# Torsional stiffness of a rectangular bar with two shear moduli

## Statement

A straight bar lies along $x$. Its cross-section is the rectangle $|y|<w/2$, $|z|<t/2$. Let $M$ be the torque about the $x$ axis and $\kappa$ the twist angle per unit length. Under the premises below,

$$
K\equiv\frac{M}{\kappa}=G_{xy}\sqrt{\frac{G_{xy}}{G_{xz}}}\;J\!\left(w\sqrt{\frac{G_{xz}}{G_{xy}}},\;t\right),
$$

where $J(a,b)$ is the Saint-Venant torsion constant of an isotropic rectangle with sides $a$ and $b$:

$$
J(a,b)=\frac{ab^3}{3}-\frac{64\,b^4}{\pi^5}\sum_{n=1,3,5,\dots}\frac{1}{n^5}\tanh\frac{n\pi a}{2b}.
$$

For a square section, $w=t$, the effective modulus $G_{\rm eff}=K/J(w,w)$ obeys

$$
\frac{2G_{xy}G_{xz}}{G_{xy}+G_{xz}}\;\le\;G_{\rm eff}\;\le\;\frac{G_{xy}+G_{xz}}{2}.
$$

## Premises and conventions

1. The bar is homogeneous and linearly elastic, and displacements and strains are small. Stress depends on strain alone.
2. Engineering shear strains are used: $\gamma_{xy}=\partial_y u_x+\partial_x u_y$, and likewise for $\gamma_{xz}$. The shear law is $\sigma_{xy}=G_{xy}\gamma_{xy}$ and $\sigma_{xz}=G_{xz}\gamma_{xz}$, with both moduli positive. These two strains cause no other stress component.
3. There are no body forces, and the four side faces carry no traction.
4. The end faces are free to warp. The torque enters through shear tractions distributed as in the solution below, so $\kappa$ is the same along the whole bar.

## Proof of the stiffness formula

**Displacements.** Let each section rotate by $\kappa x$ about the $x$ axis and warp along it:

$$
u_x=\kappa\,\psi(y,z),\qquad u_y=-\kappa xz,\qquad u_z=\kappa xy .
$$

The strains $\varepsilon_{xx},\varepsilon_{yy},\varepsilon_{zz}$ and $\gamma_{yz}=-\kappa x+\kappa x$ vanish. The remaining two are

$$
\gamma_{xy}=\kappa(\partial_y\psi-z),\qquad \gamma_{xz}=\kappa(\partial_z\psi+y).
$$

By premise 2, $\sigma_{xy}$ and $\sigma_{xz}$ are the sole stresses. They do not depend on $x$, so equilibrium reduces to $\partial_y\sigma_{xy}+\partial_z\sigma_{xz}=0$.

**Stress function.** This equation is satisfied by

$$
\sigma_{xy}=\kappa\,\partial_z\varphi,\qquad \sigma_{xz}=-\kappa\,\partial_y\varphi .
$$

Inserting these stresses in the shear law gives the slopes of the warping function:

$$
\partial_y\psi=\frac{\partial_z\varphi}{G_{xy}}+z,\qquad
\partial_z\psi=-\frac{\partial_y\varphi}{G_{xz}}-y .
$$

On a rectangle, which has no holes, a single-valued $\psi$ with these slopes exists if the $z$ derivative of the first equals the $y$ derivative of the second. This condition is

$$
\frac{1}{G_{xz}}\,\partial_y^2\varphi+\frac{1}{G_{xy}}\,\partial_z^2\varphi=-2 .
$$

**Boundary condition.** On a side face with normal $(n_y,n_z)$, zero traction requires $\sigma_{xy}n_y+\sigma_{xz}n_z=0$. With the tangent $(-n_z,n_y)$, the left side equals $\kappa$ times the tangential derivative of $\varphi$. Hence $\varphi$ is constant along the boundary. A constant added to $\varphi$ changes no stress, so we set $\varphi=0$ there.

**Torque.** The torque is

$$
M=\int\!\!\int(y\sigma_{xz}-z\sigma_{xy})\,dy\,dz=-\kappa\int\!\!\int(y\,\partial_y\varphi+z\,\partial_z\varphi)\,dy\,dz .
$$

Integrate each term by parts. The boundary terms vanish with $\varphi$, and each term yields $+\kappa\int\!\!\int\varphi\,dy\,dz$. Therefore

$$
K=2\int\!\!\int\varphi\,dy\,dz .
$$

The net shear forces are the integrals of $\kappa\,\partial_z\varphi$ and $-\kappa\,\partial_y\varphi$. They vanish for the same reason, so the end load is a pure torque.

**Stretching one axis.** Let $r=\sqrt{G_{xz}/G_{xy}}$, $\eta=ry$ and $\varphi(y,z)=G_{xy}\,\Phi(\eta,z)$. Since $\partial_y^2=r^2\partial_\eta^2$, the equation for $\varphi$ becomes

$$
\partial_\eta^2\Phi+\partial_z^2\Phi=-2,
$$

with $\Phi=0$ on the boundary of a rectangle with sides $rw$ and $t$. This is the isotropic torsion problem for unit shear modulus, whose stiffness is by definition $J(rw,t)=2\int\!\!\int\Phi\,d\eta\,dz$. With $dy=d\eta/r$,

$$
K=2G_{xy}\int\!\!\int\Phi\,\frac{d\eta}{r}\,dz=\frac{G_{xy}}{r}\,J(rw,t),
$$

which is the stated formula.

## Proof of the series for $J$

Take the rectangle $|\eta|<a/2$, $|z|<b/2$. Let $n$ run over the odd positive integers, with $k_n=n\pi/b$ and $s_n=\sin(n\pi/2)=\pm1$. The polynomial $b^2/4-z^2$ has Laplacian $-2$ and vanishes at $z=\pm b/2$. Its cosine coefficients follow from two integrations by parts:

$$
A_n=\frac{2}{b}\int_{-b/2}^{b/2}\left(\frac{b^2}{4}-z^2\right)\cos k_nz\,dz=\frac{8s_n}{b\,k_n^3}.
$$

Now set

$$
\Phi=\frac{b^2}{4}-z^2-\sum_n A_n\,\frac{\cosh k_n\eta}{\cosh(k_na/2)}\cos k_nz .
$$

Each term of the sum is harmonic and vanishes at $z=\pm b/2$. At $\eta=\pm a/2$ the sum equals $b^2/4-z^2$, so $\Phi=0$ there too. The terms are bounded by $|A_n|$, which falls as $n^{-3}$. The sum therefore converges uniformly, its limit is harmonic inside the rectangle, and it may be integrated term by term. The required integrals are

$$
\int_{-b/2}^{b/2}\left(\frac{b^2}{4}-z^2\right)dz=\frac{b^3}{6},\qquad
\int_{-b/2}^{b/2}\cos k_nz\,dz=\frac{2s_n}{k_n},
$$

$$
\int_{-a/2}^{a/2}\frac{\cosh k_n\eta}{\cosh(k_na/2)}\,d\eta=\frac{2}{k_n}\tanh\frac{k_na}{2}.
$$

With $s_n^2=1$ they give

$$
J=2\int\!\!\int\Phi\,d\eta\,dz=\frac{ab^3}{3}-\sum_n\frac{64}{b\,k_n^5}\tanh\frac{k_na}{2}.
$$

Inserting $k_n=n\pi/b$ yields the stated series.

**Truncation bound.** Since $x^{-5}$ is convex for $x>0$, $n^{-5}<\tfrac12\int_{n-1}^{n+1}x^{-5}dx$. As $\tanh<1$, the part of the sum left out after its first $N$ terms is less than

$$
\frac12\int_{2N}^{\infty}\frac{dx}{x^5}=\frac{1}{8(2N)^4}.
$$

## Two consequences

**Exchange of the sides.** Exchanging the coordinates leaves the isotropic problem unchanged, so $J(a,b)=J(b,a)$. The series also shows that $J(\lambda a,\lambda b)=\lambda^4J(a,b)$. Thus

$$
K=\frac{G_{xy}}{r}\,r^4J(w,t/r)=G_{xz}\,r\,J(t/r,w),
$$

where $G_{xy}r^2=G_{xz}$ was used. This is the original formula with $y$ and $z$ exchanged.

**Thin strips.** For $w/t\to\infty$ at fixed moduli, the first term of the series gives $K/(wt^3)\to G_{xy}/3$, because the remaining sum is bounded and its share falls as $t/w$. By the exchange rule, $K/(tw^3)\to G_{xz}/3$ for $t/w\to\infty$. The limiting stiffness is set by the modulus for shear in the plane of the strip.

## Proof of the bounds for a square section

**Lower bound.** For any smooth function $\chi$ that vanishes on the boundary, define

$$
\mathcal F[\chi]=\int\!\!\int\left[4\chi-\frac{(\partial_z\chi)^2}{G_{xy}}-\frac{(\partial_y\chi)^2}{G_{xz}}\right]dy\,dz .
$$

Multiplying the equation for $\varphi$ by $\varphi$ and integrating by parts shows that the two quadratic terms sum to $2\int\!\!\int\varphi$ at $\chi=\varphi$. Hence $\mathcal F[\varphi]=2\int\!\!\int\varphi=K$. For $\chi=\varphi+\delta$, the terms linear in $\delta$ cancel by the same equation, and the terms quadratic in $\delta$ are not positive. So $\mathcal F[\chi]\le K$.

Choose $\chi=c\,\Phi_0$, where $\Phi_0$ is the isotropic solution on the square itself. Its equation gives $\int\!\!\int|\nabla\Phi_0|^2=2\int\!\!\int\Phi_0=J$, with $J=J(w,w)$. Symmetry under exchange of $y$ and $z$ assigns $J/2$ to each squared derivative. Then

$$
K\ge 2cJ-\frac{c^2J}{2}\left(\frac1{G_{xy}}+\frac1{G_{xz}}\right).
$$

The right side is largest at $c=2G_{xy}G_{xz}/(G_{xy}+G_{xz})$, where it equals $cJ$. This is the lower bound.

**Upper bound.** For any warping function $\psi$, define

$$
\mathcal E[\psi]=\int\!\!\int\left[G_{xy}(\partial_y\psi-z)^2+G_{xz}(\partial_z\psi+y)^2\right]dy\,dz .
$$

At the true $\psi$, write $\tau=(\sigma_{xy},\sigma_{xz})/\kappa$. Then $\mathcal E=K+\int\!\!\int\tau\cdot\nabla\psi\,dy\,dz$. The last integral vanishes because $\tau$ has zero divergence and no normal component on the boundary. For another function $\psi+\delta$, the linear term $2\int\!\!\int\tau\cdot\nabla\delta$ vanishes likewise and the quadratic term is not negative. So $\mathcal E\ge K$ for every trial function.

Choose the isotropic warping function of the square. Its two brackets are $\partial_z\Phi_0$ and $-\partial_y\Phi_0$, whose squares integrate to $J/2$ each. This gives $K\le(G_{xy}+G_{xz})J/2$, the upper bound.

## Shear moduli of a ⟨110⟩ bar in a cubic crystal

Let $1,2,3$ be the cube axes, and choose $x\parallel[110]$, $y\parallel[\bar110]$, $z\parallel[001]$. The elastic energy density is

$$
U=\tfrac12C_{11}(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2)+C_{12}(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{22}\varepsilon_{33}+\varepsilon_{33}\varepsilon_{11})+2C_{44}(\varepsilon_{12}^2+\varepsilon_{23}^2+\varepsilon_{13}^2).
$$

With tensor shear strains $\varepsilon_{xy}=\gamma_{xy}/2$ and so on, the rotation by 45° about $z$ gives

$$
\varepsilon_{11}=\tfrac12(\varepsilon_{xx}+\varepsilon_{yy})-\varepsilon_{xy},\quad
\varepsilon_{22}=\tfrac12(\varepsilon_{xx}+\varepsilon_{yy})+\varepsilon_{xy},\quad
\varepsilon_{12}=\tfrac12(\varepsilon_{xx}-\varepsilon_{yy}),
$$

$$
\varepsilon_{13}=\frac{\varepsilon_{xz}-\varepsilon_{yz}}{\sqrt2},\qquad
\varepsilon_{23}=\frac{\varepsilon_{xz}+\varepsilon_{yz}}{\sqrt2},\qquad \varepsilon_{33}=\varepsilon_{zz}.
$$

On insertion, all products of a shear strain with another strain cancel. The shear part of the energy is

$$
U_{\rm shear}=(C_{11}-C_{12})\varepsilon_{xy}^2+2C_{44}(\varepsilon_{xz}^2+\varepsilon_{yz}^2).
$$

Comparison with $\tfrac12G_{xy}\gamma_{xy}^2+\tfrac12G_{xz}\gamma_{xz}^2$ yields

$$
G_{xy}=\frac{C_{11}-C_{12}}{2},\qquad G_{xz}=C_{44}.
$$

The absence of cross terms confirms premise 2 for this orientation.

## Numerical illustration

Consider a model of a square ⟨110⟩ bar in cubic (3C) silicon carbide, with side faces normal to $[\bar110]$ and $[001]$. The stiffnesses are assumed: $C_{11}$ = 400 GPa, $C_{12}$ = 150 GPa and $C_{44}$ = 250 GPa. The results therefore belong to the model. The sides are $w=t$ = 2 µm and the length is $L$ = 50 µm.

The moduli are $G_{xy}$ = 125 GPa and $G_{xz}$ = 250 GPa. The stretched rectangle has sides $rw$ = 2.83 µm and $t$ = 2 µm. The first 10 terms of the series give the following values.

| Quantity | Value |
|---|---|
| $J(rw,t)$ | 4.26 µm⁴ |
| $K=G_{xy}J(rw,t)/r$ | 3.76 × 10⁻¹³ N m² |
| $K/L$, torque per total twist angle | 7.53 × 10⁻⁹ N m/rad |
| $J(w,w)$ | 2.25 µm⁴ |
| $G_{\rm eff}=K/J(w,w)$ | 167.4 GPa |
| Lower bound on $G_{\rm eff}$ | 166.7 GPa |
| Upper bound on $G_{\rm eff}$ | 187.5 GPa |

The truncation bound for $K$ amounts to a fraction 6.1 × 10⁻⁷ of $K$. The effective modulus lies between the two bounds, and the model bar needs a torque of 7.53 × 10⁻⁹ N m per radian of total twist.

How closely do the two bounds enclose $G_{\rm eff}$ as the shear moduli become unequal? The plot shows all three for a square section as $G_{xz}$ varies, with $G_{xy}$ held at 125 GPa. The curves touch where the moduli are equal; away from that point $G_{\rm eff}$ stays close to the lower bound, while the upper bound moves well above it.

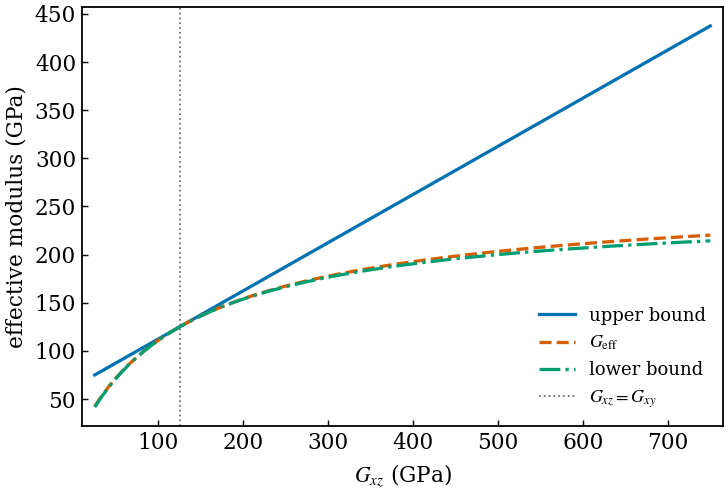

